**Conventions for all notes.** A site carries M orbitals, labelled a and b, with real wave functions. The mean occupation of orbital a with spin σ is n_aσ. From it follow n_a = n_a↑ + n_a↓, m_a = n_a↑ − n_a↓ and the site's spin polarisation m = Σ_a m_a, all counted in electrons. All sites are alike, interactions act within a site, and energies are per site. Each orbital forms its own band, with density of states ρ_a per spin at the Fermi level, and N = Σ_a ρ_a. Thus N counts one spin direction. Spin–orbit coupling is left out.

**Note 1, beside "U′ = U − 2J"**

Problem. Let three sums run over all orbitals a, b, including a = b, and over both spins σ, σ′:

D = Σ c†_aσ c†_bσ′ c_bσ′ c_aσ
X = Σ c†_aσ c†_bσ′ c_aσ′ c_bσ
P = Σ c†_aσ c†_aσ′ c_bσ′ c_bσ

Take the interaction as H = ½(U′D + JX + JP). Show that it is unchanged by real rotations of the orbitals, and find the repulsion U of two electrons in one orbital.

Solution. A rotation replaces c_aσ by Σ_c R_ac c_cσ with R real and orthogonal. In each sum the index a occurs on two operators, and so does b. The identity Σ_a R_ac R_ad = δ_cd therefore restores the sum. For P the two operators with index a are both creators, and this is where R has to be real.

Now set a = b. All three sums reduce to the same expression, Σ_σσ′ c†_aσ c†_aσ′ c_aσ′ c_aσ = 2 n̂_a↑ n̂_a↓. Its coefficient in H is ½(U′ + J + J), so the repulsion within one orbital is

U = U′ + 2J.

The relation thus follows from the form of H, in which X and P have the same coefficient J. Sorting the remaining terms by spin gives the Hubbard–Kanamori form:

H = U Σ_a n̂_a↑ n̂_a↓ + U′ Σ_a≠b n̂_a↑ n̂_b↓ + (U′ − J) Σ_a<b,σ n̂_aσ n̂_bσ
  − J Σ_a≠b c†_a↑ c_a↓ c†_b↓ c_b↑ + J Σ_a≠b c†_a↑ c†_a↓ c_b↓ c_b↑

The −J in the third term comes from X at equal spins, where c†_aσ c†_bσ c_aσ c_bσ = −n̂_aσ n̂_bσ.

**Note 2, beside "the last two terms drop out"**

Problem. In Hartree–Fock theory the state is uncorrelated, so Wick's theorem reduces averages of four operators to products of pair averages. Assume that the site averages are diagonal, ⟨c†_aσ c_bσ′⟩ = n_aσ δ_ab δ_σσ′, and that there is no pairing. Show that spin flip and pair hopping contribute neither to the energy nor to the one-electron potential.

Solution. For a ≠ b the spin-flip average is

⟨c†_a↑ c_a↓ c†_b↓ c_b↑⟩ = ⟨c†_a↑ c_a↓⟩⟨c†_b↓ c_b↑⟩ + ⟨c†_a↑ c_b↑⟩⟨c_a↓ c†_b↓⟩.

Every factor is off-diagonal in spin or in orbital, so both products vanish. The pair-hopping average is

⟨c†_a↑ c†_a↓ c_b↓ c_b↑⟩ = ⟨c†_a↑ c_b↑⟩⟨c†_a↓ c_b↓⟩ − ⟨c†_a↑ c_b↓⟩⟨c†_a↓ c_b↑⟩,

and it vanishes for the same reason.

A vanishing energy does not by itself make the potential vanish, because the potential is the derivative of the energy with respect to the pair averages. Here each term is a product of two off-diagonal averages. Its derivative with respect to one of them still contains the other, which is zero. The potential therefore receives nothing either.

The three density terms remain:

E = U Σ_a n_a↑ n_a↓ + U′ Σ_a≠b n_a↑ n_b↓ + (U′ − J) Σ_a<b,σ n_aσ n_bσ

Their Fock parts between different orbitals are also quadratic in off-diagonal averages and drop out likewise. Hund's coupling J survives through the difference between parallel and antiparallel spins.

**Note 3, beside "Δ = I m"**

Problem. Find the spin splitting of orbital a from E. Then specialise to M equivalent orbitals that share the polarisation equally.

Solution. The interaction shifts the level aσ by ∂E/∂n_aσ:

shift of a↑ = U n_a↓ + Σ_b≠a [U′ n_b↓ + (U′ − J) n_b↑]
shift of a↓ = U n_a↑ + Σ_b≠a [U′ n_b↑ + (U′ − J) n_b↓]

Subtract the first line from the second. The U′ parts cancel, and

Δ_a = U m_a + J Σ_b≠a m_b.

An electron in orbital a thus feels the polarisation of its own orbital with weight U and that of every other orbital with weight J. Equal sharing means m_a = m/M. There is one term with U and there are M − 1 terms with J, so

Δ = [U + (M − 1)J] m/M, hence I = [U + (M − 1)J]/M.

The factor 1/M belongs to the choice of m as the polarisation of the whole site. Written with the polarisation per orbital, the same splitting has the coefficient U + (M − 1)J. For M = 1 the parameter is U. For J = 0 it is U/M, because an electron then responds to the fraction 1/M of the polarisation that sits in its own orbital.

The inter-orbital repulsion U′ is absent from I. The result therefore holds for the three density terms even where U′ = U − 2J is not imposed.

**Note 4, beside "I N > 1"**

Problem. The splitting is I m, yet the interaction energy is −I m²/4. Account for the factor, and derive the instability criterion for equivalent orbitals with ρ_a = ρ. Take the density of states as constant over the energies concerned.

Solution. Insert n_a↑ = (n_a + m_a)/2 and n_a↓ = (n_a − m_a)/2 into E:

E = ¼U Σ_a (n_a² − m_a²) + ½ Σ_a<b [(2U′ − J) n_a n_b − J m_a m_b]

There is no product of an n with an m, so charge and spin separate. With m_a = m/M there are M(M − 1)/2 pairs, and the spin part is

E_spin = −U m²/(4M) − J (M − 1) m²/(4M) = −I m²/4.

Summing level shifts gives another number. The ↑ levels move by −I m/2 and the ↓ levels by +I m/2. Weighted with the occupations, this sums to −I m²/2. That sum counts each interacting pair twice, once for each partner, and half of it is the energy.

The band energy opposes the polarisation. In one orbital, m_a/2 electrons move from ↓ to ↑. When y electrons have moved, the next one climbs by 2y/ρ, since one Fermi edge has sunk by y/ρ and the other has risen by y/ρ. The cost is

∫₀^(m_a/2) (2y/ρ) dy = m_a²/(4ρ).

Summed over M orbitals with m_a = m/M, this is m²/(4Mρ) = m²/(4N). The total change is

δE = ¼ (1/N − I) m².

The unpolarised state is unstable against uniform polarisation when I N > 1. Since N = Mρ, the same condition reads [U + (M − 1)J] ρ > 1. The factor 1/M in I has cancelled against the M in N, so the two must be used together.

Let an applied field alone split the spins by b. It adds −b m/2 to the energy, and the minimum for I N < 1 lies at

m = N b/(1 − I N).

The factor 1/(1 − I N) is the Stoner enhancement.

**Note 5, beside "orbital polarisation has another coupling"**

Problem. Keep m_a = 0 and let the occupations of equivalent orbitals deviate, n_a = n̄ + δ_a with Σ_a δ_a = 0. Find the coupling that replaces I.

Solution. The terms linear in δ_a sum to zero. The constraint also gives Σ_a<b δ_a δ_b = −½ Σ_a δ_a², because the square of Σ_a δ_a vanishes. The charge part of E in Note 4 then changes by

¼U Σ_a δ_a² − ¼(2U′ − J) Σ_a δ_a² = −¼(2U′ − U − J) Σ_a δ_a².

With U′ = U − 2J the bracket becomes 2U − 4J − U − J = U − 5J.

To compare with the spin case, an amplitude of the same normalisation is needed. Equal sharing of the spin gave m² = M Σ_a m_a². Define likewise p² = M Σ_a δ_a². The energy is then −I_orb p²/4 with

I_orb = (2U′ − U − J)/M = (U − 5J)/M.

The band energy confirms the choice. Each orbital receives δ_a/2 electrons per spin, which costs 2 · (δ_a/2)²/(2ρ) = δ_a²/(4ρ) beyond the linear term. The sum is p²/(4N), so the criterion is I_orb N > 1, with the same N as before.

The level shift of orbital a, relative to the even distribution, is −½(U − 5J) δ_a. Two orbitals a and b are therefore split by ½(U − 5J)(n_a − n_b). The factor ½, absent from the spin splitting, arises because n_a counts two spins.

Hund's coupling acts in opposite directions in the two channels: it raises I for M > 1 and lowers I_orb. For J > U/5 the interaction opposes orbital polarisation. Unlike I, this coupling does depend on the relation between U′ and U.

**Note 6, beside "three equivalent t2g orbitals": an SrRuO3 capacitor electrode**

Problem. Model the metallic SrRuO3 electrode of a memory capacitor as a cubic crystal with M = 3 equivalent t2g orbitals. Assumed parameters are U = 2.5 eV, J = 0.4 eV and, for each orbital, a rectangular band of width W = 4 eV. Find both couplings, the Stoner enhancement and the threshold widths.

Solution. For three orbitals

I = (U + 2J)/3 = 1.10 eV,
I_orb = (U − 5J)/3 = 0.167 eV.

Hund's coupling supplies the fraction 2J/(U + 2J) = 0.242 of I. A rectangular band holds one electron per spin, so ρ = 1/W and N = 3/W = 0.750 per eV. Then

I N = (U + 2J)/W = 0.825,
I_orb N = (U − 5J)/W = 0.125.

Both products are below 1, so the unpolarised model is stable in both channels. Its spin response is enhanced by 1/(1 − I N) = 5.71.

The spin instability sets in when W falls below U + 2J = 3.30 eV. The orbital instability of the unpolarised state would require W below U − 5J = 0.500 eV. On narrowing the bands at fixed U and J, the spin threshold is reached first.

The filling fixes what lies beyond the spin threshold. With charges Sr²⁺ and O²⁻, neutrality requires Ru⁴⁺, which keeps four of ruthenium's eight valence electrons. Place all four in the t2g shell. The largest polarisation is then m = 2, with three electrons ↑ and one ↓. In a rectangular band δE stays quadratic up to that point. Below the threshold width, and among states with equal orbital occupations, the energy therefore falls all the way to m = 2. The splitting there is 2I = 2.20 eV.

**Note 7, beside "for M equivalent orbitals": the t2g shell of Sr2RuO4**

Problem. Neutrality again gives Ru⁴⁺ and four t2g electrons. Model the layer with tetragonal symmetry, which leaves xz and yz equivalent but lets xy differ. Keep U and J from Note 6 and assume densities of states ρ₁ = 0.30 per eV for xy and ρ₂ = 0.22 per eV for each of xz and yz, per spin and constant near the Fermi level. What replaces I N?

Solution. The splitting law of Note 3 did not need equivalent orbitals. A splitting Δ_a polarises its band by m_a = ρ_a Δ_a. Feeding this back multiplies a suitable pattern of splittings by a factor λ:

λ Δ_a = U ρ_a Δ_a + J Σ_b≠a ρ_b Δ_b

The energy gives the stability condition. From Note 4,

δE = ¼ [Σ_a m_a²/ρ_a − U Σ_a m_a² − J Σ_a≠b m_a m_b].

Put m_a = √ρ_a x_a. The bracket becomes Σ_a x_a² − Σ_ab x_a S_ab x_b, with S_aa = U ρ_a and S_ab = J √(ρ_a ρ_b) for a ≠ b. The numbers λ are the eigenvalues of S, as x_a = √ρ_a Δ_a shows. The unpolarised state is stable when the largest λ is below 1.

One pattern has opposite splittings on xz and yz and none on xy. It gives λ = (U − J)ρ₂ = 0.462. The other patterns have equal splittings Δ₂ on xz and yz:

λ Δ₁ = U ρ₁ Δ₁ + 2J ρ₂ Δ₂
λ Δ₂ = J ρ₁ Δ₁ + (U + J) ρ₂ Δ₂

The larger root is

λ = ½ { U ρ₁ + (U + J) ρ₂ + √([U ρ₁ − (U + J) ρ₂]² + 8 J² ρ₁ ρ₂) } = 0.850.

It is at least (U + J)ρ₂, so it exceeds the value of the first pattern. For ρ₁ = ρ₂ = ρ the root becomes (U + 2J)ρ, which is I N.

Using I = (U + 2J)/3 with the total N = ρ₁ + 2ρ₂ = 0.740 per eV gives I N = 0.814 instead. This product cannot exceed the largest λ when U > J. To see this, insert the trial vector x_a = √ρ_a into the variational bound for the largest eigenvalue of S:

λ ≥ [(U − J) Σ_a ρ_a² + J N²]/N ≥ [(U − J)/3 + J] N = I N.

The second step uses Σ_a ρ_a² ≥ N²/3. At fixed N, U and J, unequal densities of states therefore never lower the largest λ below the equal-orbital value. For the assumed parameters λ stays below 1, and the model layer remains unpolarised against uniform spin order.

ρ₁ is varied in the plot at fixed N = 0.740 per eV, so that ρ₂ = (N − ρ₁)/2, with U = 2.5 eV and J = 0.4 eV. The largest λ touches the constant I N at equal densities of states, ρ₁ = N/3, and lies above it on both sides. When the densities of states are uneven enough, λ exceeds 1 and the layer is unstable, although I N stays below 1.

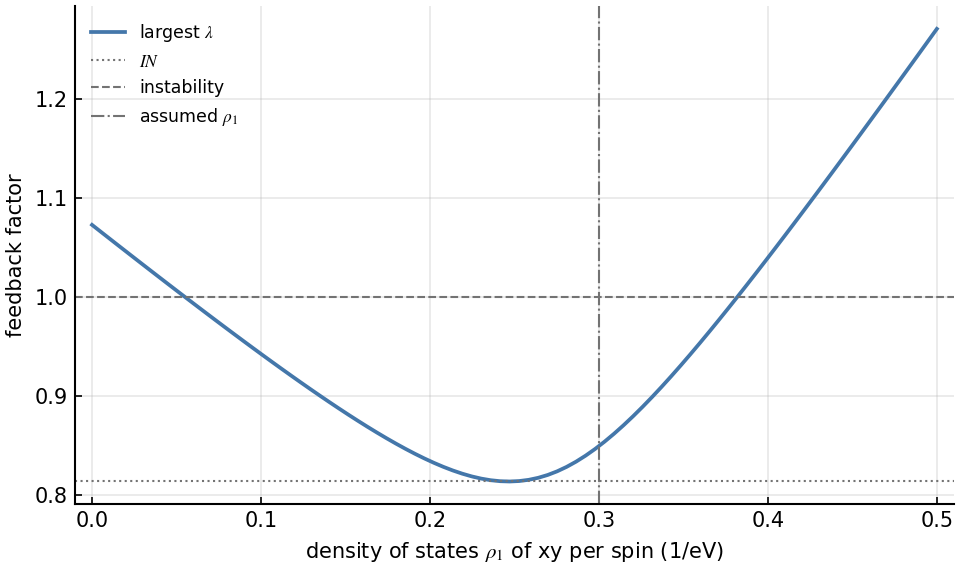

